# Debye–Hückel limit of the exchange-correlation free energy

In a hot, dilute uniform electron gas the exchange-correlation (xc) free energy per electron tends to $-\kappa/3$ in atomic units, where $\kappa$ is the inverse Debye screening length. This page derives the limit within the ring approximation, bounds the remainder, obtains the xc energy, chemical potential and pressure, and evaluates them for a model of lightly doped silicon.

## 1. Conventions and premises

The gas has $N$ electrons in a volume $V$, with density $n=N/V$ and temperature $T$, and is taken in the thermodynamic limit. The electrons have an isotropic mass $m$ and $\nu$ equivalent internal states. For an unpolarised gas in vacuum $\nu=2$; in a semiconductor model $\nu$ is twice the number of valleys. The Coulomb interaction is divided by a static dielectric constant $\epsilon$.

We use effective atomic units, $\hbar=m=e^2/(4\pi\epsilon_0\epsilon)=k_B=1$. The units of length and energy are

$$a^*=\frac{4\pi\epsilon_0\epsilon\,\hbar^2}{m e^2},\qquad E^*=\frac{\hbar^2}{m\,a^{*2}} .$$

For $\epsilon=1$ and the free-electron mass these are the bohr and the hartree. The pair interaction is $1/r$, with Fourier transform $v(q)=4\pi/q^2$.

The density parameter $r_s$ is defined by $n=3/(4\pi r_s^3)$. The Fermi wave number follows from $n=\nu k_F^3/(6\pi^2)$, and it fixes the Fermi energy and the reduced temperature:

$$E_F=\frac{k_F^2}{2}=\frac{c_\nu}{r_s^2},\qquad c_\nu=\frac12\left(\frac{9\pi}{2\nu}\right)^{2/3},\qquad \theta=\frac{T}{E_F}.$$

Three further quantities organise the derivation:

$$\kappa^2=\frac{4\pi n}{T},\qquad \Lambda=\frac{\kappa}{T},\qquad \eta=\frac{\kappa}{\sqrt T}. \tag{1}$$

Each of $\kappa$, $\Lambda$ and $\eta$ is a length divided by the Debye length $1/\kappa$. For $\kappa$ that length is $a^*$. For $\Lambda$ it is the Bjerrum length $1/T$, the distance at which the pair energy equals $T$. For $\eta$ it is the thermal length $1/\sqrt T$.

The premises are the following.

1. **Model.** A uniform, non-responding positive background neutralises the electrons. The parameters $m$, $\epsilon$ and $\nu$ are independent of $n$ and $T$, and the interaction conserves the internal state of each electron.
2. **Nondegeneracy.** $\theta\gg1$. Each ideal-gas correlation function is kept to its leading order in the fugacity.
3. **Weak coupling.** $\Lambda\ll1$, and the density response is taken in the ring (random-phase) approximation: the electrons respond like an ideal gas of the same density to the sum of the applied potential and the induced Hartree potential.
4. **Long screening length.** $\kappa\ll1$, that is, the Debye length is much larger than $a^*$.

Sections 2 to 6 use the first three premises. The fourth enters in section 7.

## 2. The free energy as a coupling-constant integral

Multiply the interaction by a coupling constant $\xi$ between 0 and 1. With the density components $\rho_{\mathbf q}=\sum_a e^{-i\mathbf q\cdot\mathbf r_a}$, the Hamiltonian is

$$H_\xi=\sum_a\frac{p_a^2}{2}+\frac{\xi}{2V}\sum_{\mathbf q\neq0}v(q)\left(\rho_{\mathbf q}\rho_{-\mathbf q}-N\right).$$

Subtracting $N$ removes the interaction of each electron with itself. The $\mathbf q=0$ term cancels against the background, so the Hartree energy is zero. The xc free energy per electron is therefore the whole difference between the interacting and the ideal gas at equal $n$ and $T$:

$$f_{xc}=\frac{F_1-F_0}{N},\qquad F_\xi=-T\ln \mathrm{Tr}\,e^{-H_\xi/T}.$$

The trace is cyclic, so differentiation gives $\partial F_\xi/\partial\xi=\langle\partial H_\xi/\partial\xi\rangle_\xi$ even though the kinetic and interaction terms do not commute. Define the structure factor $S_\xi(q)=\langle\rho_{\mathbf q}\rho_{-\mathbf q}\rangle_\xi/N$, replace the sum over $\mathbf q$ by an integral, and integrate over $\xi$:

$$f_{xc}=\frac12\int_0^1 d\xi\int\frac{d^3q}{(2\pi)^3}\,v(q)\,\bigl[S_\xi(q)-1\bigr]. \tag{2}$$

## 3. The structure factor from the density response

For imaginary times $0\le\tau\le1/T$ define

$$G_\xi(q,\tau)=\frac1V\left\langle e^{\tau H_\xi}\rho_{\mathbf q}\,e^{-\tau H_\xi}\rho_{-\mathbf q}\right\rangle_\xi ,$$

and take its Fourier coefficients at the Matsubara frequencies $\omega_j=2\pi jT$, with $j$ any integer:

$$\Pi_\xi(q,j)=\int_0^{1/T}d\tau\,e^{i\omega_j\tau}\,G_\xi(q,\tau).$$

At both ends of the interval $G_\xi$ equals $nS_\xi(q)$. Summing the Fourier series at $\tau=0$ gives

$$S_\xi(q)=\frac Tn\sum_j\Pi_\xi(q,j). \tag{3}$$

By the Kubo formula for linear response about thermal equilibrium, $\Pi_\xi$ is minus the density response at the imaginary frequency $i\omega_j$. A weak applied potential energy $\delta U$ thus induces $\delta n=-\Pi_\xi\,\delta U$. Premise 3 states that the same density change is $\delta n=-\Pi_0\,(\delta U+\xi v\,\delta n)$. Solving for $\delta n$ and comparing the two forms gives

$$v\,\Pi_\xi=\frac{x_j}{1+\xi x_j},\qquad x_j(q)=v(q)\,\Pi_0(q,j). \tag{4}$$

Insert (4) in (3), then add and subtract the value at $\xi=0$:

$$v\,[S_\xi-1]=v\,[S_0-1]+\frac Tn\sum_j\left[\frac{x_j}{1+\xi x_j}-x_j\right].$$

The first term does not depend on $\xi$. Section 5 shows that $x_j\ge0$, so all terms of the sum have one sign and may be integrated separately. Each gives

$$\int_0^1d\xi\left[\frac{x}{1+\xi x}-x\right]=-L(x),\qquad L(x)=x-\ln(1+x).$$

Equation (2) then splits into an exchange part and a ring correlation part, $f_{xc}=f_x+f_c$, with

$$f_x=\frac12\int\frac{d^3q}{(2\pi)^3}\,v(q)\,[S_0(q)-1], \tag{5}$$

$$f_c=-\frac{T}{2n}\sum_j\int\frac{d^3q}{(2\pi)^3}\,L\bigl(x_j(q)\bigr). \tag{6}$$

Both parts are now expressed through the ideal gas.

## 4. The exchange term

By premise 2 the occupation of a state of momentum $\mathbf p$ is $n_{\mathbf p}=z\,e^{-p^2/2T}$. The normalisation $n=\nu\int d^3p\,n_{\mathbf p}/(2\pi)^3$ fixes the fugacity:

$$z=\frac n\nu\left(\frac{2\pi}{T}\right)^{3/2}=\frac{4}{3\sqrt\pi}\,\theta^{-3/2}.$$

Hence $\theta\gg1$ means $z\ll1$.

Let $h(r)$ be the pair distribution function minus one, so that $S(q)-1$ is the Fourier transform of $n\,h(r)$. For ideal fermions Wick's theorem gives $h_0(r)=-|\gamma(r)|^2/\nu$. Here $\gamma$ is the one-particle density matrix normalised to $\gamma(0)=1$, and $1/\nu$ is the probability that two electrons share their internal state. The Gaussian occupations give

$$\gamma(r)=\frac\nu n\int\frac{d^3p}{(2\pi)^3}\,n_{\mathbf p}\,e^{i\mathbf p\cdot\mathbf r}=e^{-Tr^2/2}.$$

Written in real space, (5) becomes

$$f_x=\frac n2\int d^3r\,\frac{h_0(r)}{r}=-\frac{2\pi n}{\nu}\int_0^\infty dr\,r\,e^{-Tr^2}=-\frac{\pi n}{\nu T}=-\frac{\kappa^2}{4\nu}. \tag{7}$$

## 5. The ideal-gas response

Write $\Delta=\mathbf p\cdot\mathbf q+q^2/2$ for the energy needed to move an electron from $\mathbf p$ to $\mathbf p+\mathbf q$. Wick's theorem gives

$$G_0(q,\tau)=\nu\int\frac{d^3p}{(2\pi)^3}\,n_{\mathbf p}\,(1-n_{\mathbf p+\mathbf q})\,e^{-\tau\Delta}.$$

To leading order in $z$ the factor $1-n_{\mathbf p+\mathbf q}$ is 1. Each component of $\mathbf p$ is Gaussian with variance $T$, so the average of $e^{-\tau\mathbf p\cdot\mathbf q}$ is $e^{\tau^2q^2T/2}$. With $t=\tau T$ and $y=q/\sqrt T$,

$$G_0=n\,e^{-y^2t(1-t)/2}.$$

This function is symmetric under $t\to1-t$, so the sine part of its Fourier coefficient vanishes. Therefore $\Pi_0=(n/T)\,\varphi_j(y)$ and

$$x_j=\frac{\kappa^2}{q^2}\,\varphi_j(y),\qquad \varphi_j(y)=\int_0^1dt\,\cos(2\pi jt)\,e^{-y^2t(1-t)/2}. \tag{8}$$

The next section needs three properties of $\varphi_j$.

**Positivity.** Carry out the $\tau$ integral before the momentum integral and use $n_{\mathbf p}e^{-\Delta/T}=n_{\mathbf p+\mathbf q}$:

$$\Pi_0(q,j)=\nu\int\frac{d^3p}{(2\pi)^3}\,\frac{(n_{\mathbf p}-n_{\mathbf p+\mathbf q})\,\Delta}{\Delta^2+\omega_j^2}.$$

The occupation falls with energy, so $n_{\mathbf p}-n_{\mathbf p+\mathbf q}$ has the sign of $\Delta$. Hence $\varphi_j\ge0$ and $x_j\ge0$.

**The static term.** For $w\ge0$ we have $0\le1-e^{-w}\le w$, and the integral of $t(1-t)/2$ from 0 to 1 is $1/12$. It follows that $0\le1-\varphi_0\le y^2/12$. Since $1+\varphi_0\le2$,

$$0\le1-\varphi_0^2\le\min\left(1,\frac{y^2}{6}\right). \tag{9}$$

**The sum of squares.** The $\varphi_j$ are Fourier coefficients, so Parseval's theorem gives

$$\sum_j\varphi_j^2=\int_0^1dt\,e^{-y^2t(1-t)}\le1. \tag{10}$$

In particular, the terms with $j\neq0$ add up to at most $1-\varphi_0^2$.

## 6. The ring term

### Scaling

Put $q=\kappa k$ in (6), so that $y=\eta k$. The angular integral and the change of variable produce the prefactor $T\kappa^3/(4\pi^2n)$, which equals $\kappa/\pi$ by (1). Thus

$$f_c=-\frac\kappa\pi\,I(\eta),\qquad I(\eta)=\sum_j\int_0^\infty dk\,k^2\,L\!\left(\frac{\varphi_j(\eta k)}{k^2}\right). \tag{11}$$

### The leading term

At $\eta=0$, equation (8) gives $\varphi_0=1$ and $\varphi_j=0$ for $j\ne0$. The static term remains:

$$I(0)=\int_0^\infty dk\left[1-k^2\ln\left(1+\frac1{k^2}\right)\right].$$

Integration by parts gives

$$\int dk\,k^2\ln\left(1+\frac1{k^2}\right)=\frac{k^3}{3}\ln\left(1+\frac1{k^2}\right)+\frac23\,(k-\arctan k),$$

so that

$$I(0)=\left[\frac k3-\frac{k^3}{3}\ln\left(1+\frac1{k^2}\right)+\frac23\arctan k\right]_0^\infty=\frac\pi3. \tag{12}$$

All three terms vanish at the lower limit. At large $k$ the first two cancel up to a term $1/(6k)$, and the arctangent tends to $\pi/2$. By (11), the leading term of $f_c$ is $-\kappa/3$.

### A bound on the remainder

To show that $I(\eta)$ tends to $I(0)$, subtract the two and change the variable to $y=\eta k$. The result is $I(\eta)-I(0)=-\eta\,(A-B)$, where

$$A=\int_0^\infty dy\,\frac{y^2}{\eta^4}\left[L\!\left(\frac{\eta^2}{y^2}\right)-L\!\left(\frac{\eta^2\varphi_0}{y^2}\right)\right],$$

$$B=\sum_{j\ne0}\int_0^\infty dy\,\frac{y^2}{\eta^4}\,L\!\left(\frac{\eta^2\varphi_j}{y^2}\right).$$

The derivative $L'(x)=x/(1+x)$ lies between 0 and $x$ for $x\ge0$. Hence $0\le L(x_2)-L(x_1)\le(x_2^2-x_1^2)/2$ whenever $0\le x_1\le x_2$. Apply this to each integrand, with $L(0)=0$ in the case of $B$:

$$0\le A\le\int_0^\infty dy\,\frac{1-\varphi_0^2}{2y^2},\qquad 0\le B\le\int_0^\infty dy\,\frac{\sum_{j\neq0}\varphi_j^2}{2y^2}.$$

By (9) and (10), each of these bounds is at most

$$\int_0^{\sqrt6}\frac{dy}{12}+\int_{\sqrt6}^\infty\frac{dy}{2y^2}=\frac1{\sqrt6}.$$

Two numbers between 0 and $1/\sqrt6$ differ by at most $1/\sqrt6$. For every $\eta$, therefore,

$$\left|f_c+\frac\kappa3\right|\le\frac{\kappa\,\eta}{\pi\sqrt6}. \tag{13}$$

### The first correction

Since $L(x)/x^2\to1/2$ as $x\to0$, the integrands of $A$ and $B$ tend to their upper bounds as $\eta\to0$. Those bounds are integrable, so the dominated convergence theorem applies. With (10),

$$A-B\to\frac12\int_0^1dt\int_0^\infty dy\,\frac{1-e^{-y^2t(1-t)}}{y^2}.$$

For $b>0$ the integral of $(1-e^{-by^2})/y^2$ over positive $y$ is $\sqrt{\pi b}$: both expressions vanish at $b=0$, and both have the derivative $\sqrt{\pi/b}/2$. The remaining integral of $\sqrt{t(1-t)}$ is the area of a half-disc of radius $1/2$, namely $\pi/8$. Thus $A-B\to\pi^{3/2}/16$, and

$$f_c=-\frac\kappa3+f_d+o(\kappa\eta),\qquad f_d=\frac{\sqrt\pi}{16}\,\kappa\eta=\frac{\pi^{3/2}\,n}{4\,T^{3/2}}. \tag{14}$$

We call $f_d$ the diffraction term, because its ratio to the leading term is proportional to the thermal length divided by the Debye length.

## 7. The limit and its range

Define $f_{DH}=-\kappa/3$. Adding (7) and (14) gives

$$f_{xc}=f_{DH}\left[1+\frac{3\kappa}{4\nu}-\frac{3\sqrt\pi}{16}\,\eta+o(\eta)\right], \tag{15}$$

and (7) with (13) gives, under premises 1 to 3,

$$\left|\frac{f_{xc}}{f_{DH}}-1\right|\le\frac{3\kappa}{4\nu}+\frac{3\eta}{\pi\sqrt6}. \tag{16}$$

Equation (1) implies $\eta^2=\kappa\Lambda$. Premises 3 and 4 together therefore make $\eta$ small, and the right side of (16) tends to zero with $\kappa$ and $\Lambda$. Since $\kappa^2=3/(r_s^3T)$, the **Debye–Hückel limit** is

$$\boxed{\,f_{xc}\to-\frac\kappa3=-\frac{1}{\sqrt3}\,r_s^{-3/2}\,T^{-1/2}\,} \tag{17}$$

with $f_{xc}$ and $T$ in units of $E^*$, which is the hartree for electrons in vacuum.

To express the range in $r_s$ and $\theta$, substitute $T=c_\nu\theta/r_s^2$ in (1):

$$\Lambda^2=\frac{3\,r_s^3}{c_\nu^3\,\theta^3},\qquad \kappa^2=\frac{3}{c_\nu\,r_s\theta},\qquad \eta^2=\frac{3\,r_s}{c_\nu^2\,\theta^2}.$$

At fixed $\nu$, premise 3 requires $\theta\gg r_s$ and premise 4 requires $\theta\gg1/r_s$. One of $r_s$ and $1/r_s$ is at least 1, so the two conditions together imply $\theta\gg1$. They are met as $T\to\infty$ at fixed density, and as $n\to0$ at fixed temperature.

Premise 4 does not follow from the others. Hold $\theta$ at a large value and let $r_s\to0$. Then $\Lambda$ and $\eta$ tend to zero and $f_c/f_{DH}\to1$, but the ratio $f_x/f_{DH}=3\kappa/(4\nu)$ grows without bound. Exchange equals the Debye–Hückel term at

$$r_s\theta=\frac{27}{16\,\nu^2c_\nu},$$

which is 0.229 for $\nu=2$. At smaller $r_s\theta$ exchange is the larger of the two.

## 8. The correlation hole and the meaning of weak coupling

At full coupling, (3), (4) and (8) give $S=\sum_j\varphi_j/(1+x_j)$. The Fourier series in (8), summed at $t=0$, gives $\sum_j\varphi_j=1$. The terms with $j\ne0$ thus contribute at most $1-\varphi_0$ to $S$, and they vanish as $\eta\to0$ at fixed $q/\kappa$. In this limit

$$S(q)=\frac{q^2}{q^2+\kappa^2}.$$

The Fourier transform of $e^{-\kappa r}/r$ is $4\pi/(q^2+\kappa^2)$. Inverting $S-1=-\kappa^2/(q^2+\kappa^2)$ therefore gives

$$h(r)=-\frac{\kappa^2}{4\pi n}\,\frac{e^{-\kappa r}}{r}=-\frac{e^{-\kappa r}}{T\,r}. \tag{18}$$

This hole holds one missing electron, since $n\int h\,d^3r=-\kappa^2\int_0^\infty r\,e^{-\kappa r}dr=-1$. Its interaction energy per electron is

$$u=\frac n2\int d^3r\,\frac{h(r)}{r}=-\frac{\kappa^2}{2}\int_0^\infty dr\,e^{-\kappa r}=-\frac\kappa2. \tag{19}$$

By (18), $1+h=1-w/T$, where $w=e^{-\kappa r}/r$ is the screened pair energy. This is the Boltzmann factor $e^{-w/T}$ expanded to first order. The expansion makes the pair distribution negative inside the radius $r_0$ at which $w=T$, and that radius obeys

$$\kappa r_0\,e^{\kappa r_0}=\Lambda .$$

Restricting the integral in (19) to $r<r_0$ shows that this region supplies the fraction

$$1-e^{-\kappa r_0}\le\kappa r_0\le\Lambda \tag{20}$$

of $u$. The condition $\Lambda\ll1$ in premise 3 thus ensures that a small part of the interaction energy comes from distances at which the screened pair energy exceeds $T$.

## 9. Energy, chemical potential and pressure

The xc parts of the entropy, internal energy, chemical potential and pressure are defined by

$$s_{xc}=-\frac{\partial f_{xc}}{\partial T},\quad e_{xc}=f_{xc}+Ts_{xc},\quad \mu_{xc}=\frac{\partial(nf_{xc})}{\partial n},\quad P_{xc}=n^2\frac{\partial f_{xc}}{\partial n}.$$

Temperature derivatives are taken at fixed $n$. Density derivatives are taken at fixed $T$, with the background following the electron density so that the system stays neutral.

The limiting free energy (17) is proportional to $n^{1/2}T^{-1/2}$. The operator $n\,\partial/\partial n$ therefore multiplies it by $1/2$, and $T\,\partial/\partial T$ multiplies it by $-1/2$. This gives $Ts_{xc}=f_{DH}/2$, $e_{xc}=\mu_{xc}=3f_{DH}/2$ and $P_{xc}=nf_{DH}/2$, or

$$\boxed{\,e_{xc}=-\frac\kappa2,\qquad \mu_{xc}=-\frac\kappa2,\qquad P_{xc}=-\frac{n\kappa}{6},\qquad Ts_{xc}=-\frac\kappa6\,} \tag{21}$$

The negative entropy term makes the free energy two thirds of the internal energy.

Comparison with (19) shows that $e_{xc}=u$. The kinetic part of the xc energy, $e_{\rm kin}=e_{xc}-u$, is thus zero at this order. The virial theorem for a Coulomb system, $3P_{xc}=n\,(2e_{\rm kin}+u)$, then gives $P_{xc}=-n\kappa/6$, in agreement with (21). Relative to the ideal pressure $nT$, the correction is $-\Lambda/6$.

Two consequences follow for density functionals. First, a local-density approximation built on (17) has the free-energy functional and potential

$$F_{xc}[n]=-\frac23\sqrt{\frac\pi T}\int d^3r\;n(\mathbf r)^{3/2},\qquad v_{xc}(\mathbf r)=-\sqrt{\frac{\pi\,n(\mathbf r)}{T}} .$$

Second, a fitted function $f_{xc}(r_s,\theta)$ that is to reproduce (17) must satisfy, at each fixed $r_s$,

$$\lim_{\theta\to\infty}\sqrt{r_s\theta}\;f_{xc}=-\frac{1}{\sqrt{3c_\nu}} .$$

For $\nu=2$ the right side is −0.4254.

## 10. Illustration: lightly doped silicon

Take conduction electrons of density 10¹⁶ cm⁻³ at 300 K. The static dielectric constant of silicon is 11.7 (compiled value, Ioffe Institute). The rest is a model: the donors are assumed to be fully ionised and are smeared into the uniform background of premise 1. The band has an assumed isotropic mass of 0.3 free-electron masses and an assumed number of 6 equivalent valleys, so that $\nu$ is 12.

In SI units the Debye length, the Bjerrum length and the limit (17) read

$$\ell_D=\sqrt{\frac{\epsilon_0\epsilon\,k_BT}{n e^2}},\qquad \ell_B=\frac{e^2}{4\pi\epsilon_0\epsilon\,k_BT},\qquad f_{DH}=-\frac{k_BT}{3}\,\frac{\ell_B}{\ell_D}.$$

These expressions contain neither $m$ nor $\nu$. The two band parameters enter the checks of the premises and the corrections in (15).

Here $\ell_D$ is 40.9 nm and $\ell_B$ is 4.76 nm. The model's units are $a^*$ = 2.06 nm and $E^*$ = 59.6 meV, which give $r_s$ = 14.0 and a temperature of 0.434 $E^*$. The parameters that the premises refer to are:

| Parameter | Required | Value |
|---|---|---|
| $\theta$ | large (premise 2) | 151 |
| $z$ | small (premise 2) | 4.04 × 10⁻⁴ |
| $\Lambda=\ell_B/\ell_D$ | small (premise 3) | 0.116 |
| $\kappa$, equal to $a^*/\ell_D$ | small (premise 4) | 0.0505 |
| $\eta$ | small (premises 3 and 4) | 0.0767 |

Equations (17) and (21) give:

| Quantity | Formula | Value |
|---|---|---|
| $f_{xc}$ | $-\kappa/3$ | −1.00 meV |
| $e_{xc}$ and $\mu_{xc}$ | $-\kappa/2$ | −1.51 meV |
| $Ts_{xc}$ | $-\kappa/6$ | −0.502 meV |
| $P_{xc}$ | $-n\kappa/6$ | −0.804 Pa |

For this model the exchange term (7) is −0.00317 meV and the diffraction term (14) is 0.0256 meV. Their magnitudes are 0.32 % and 2.5 % of $|f_{DH}|$, so diffraction is the larger correction. Under premises 1 to 3, the bound (16) limits the relative departure of $f_{xc}$ from $f_{DH}$ to 3.3 %. The largest of the four small parameters is $\Lambda$, on which premise 3 rests: $r_0$ is 4.29 nm, and by (20) the region inside it supplies 10 % of the interaction energy.

The density $n$ is varied in the figure, which shows $|f_{DH}|$, $f_d$, $|f_x|$ and the bound on $|f_{xc}-f_{DH}|$ from (16) for the same silicon model at 300 K. The Debye–Hückel term is proportional to $n^{1/2}$, while both corrections and the bound are proportional to $n$, so the limit gains in relative accuracy as the gas is diluted. The bound holds within the ring approximation, which becomes less secure to the right of the tabulated case as $\Lambda$ grows.

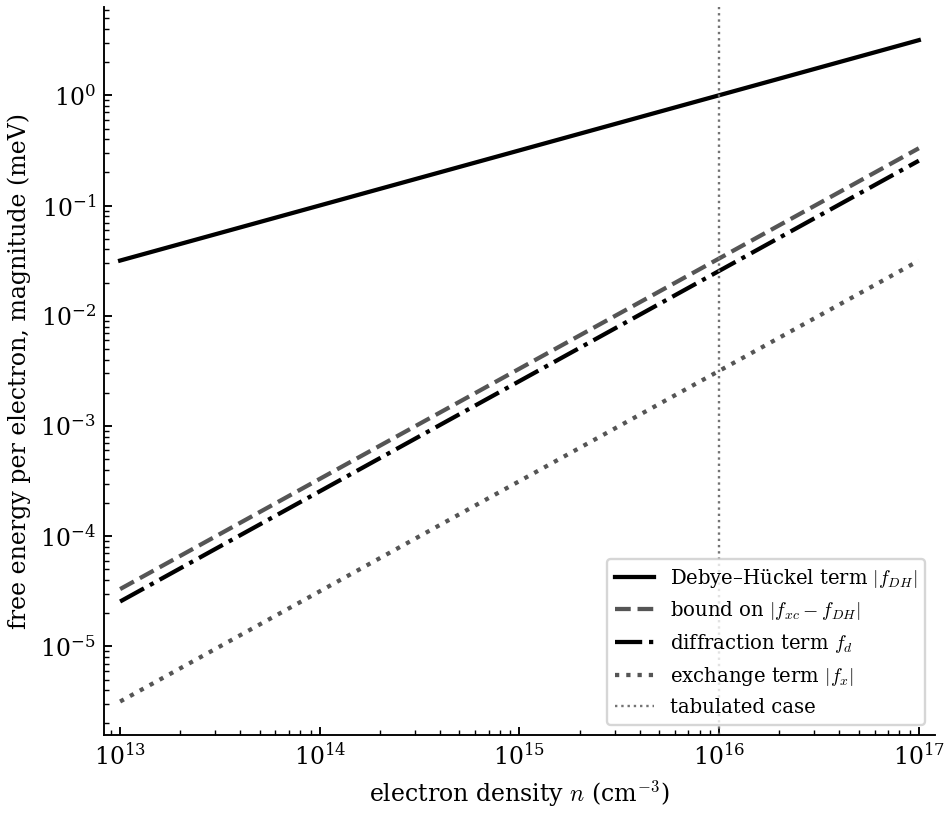

With (21), the electron pressure lies 1.9 % below its ideal value. The chemical potential, measured from the band edge of the non-interacting model, is $T\ln z+\mu_{xc}=T\,(\ln z-\Lambda/2)$ in the units of section 1. Since $z$ is proportional to $n$, the model's electron density is $e^{\Lambda/2}$ = 1.06 times that of an ideal gas with the same chemical potential and temperature.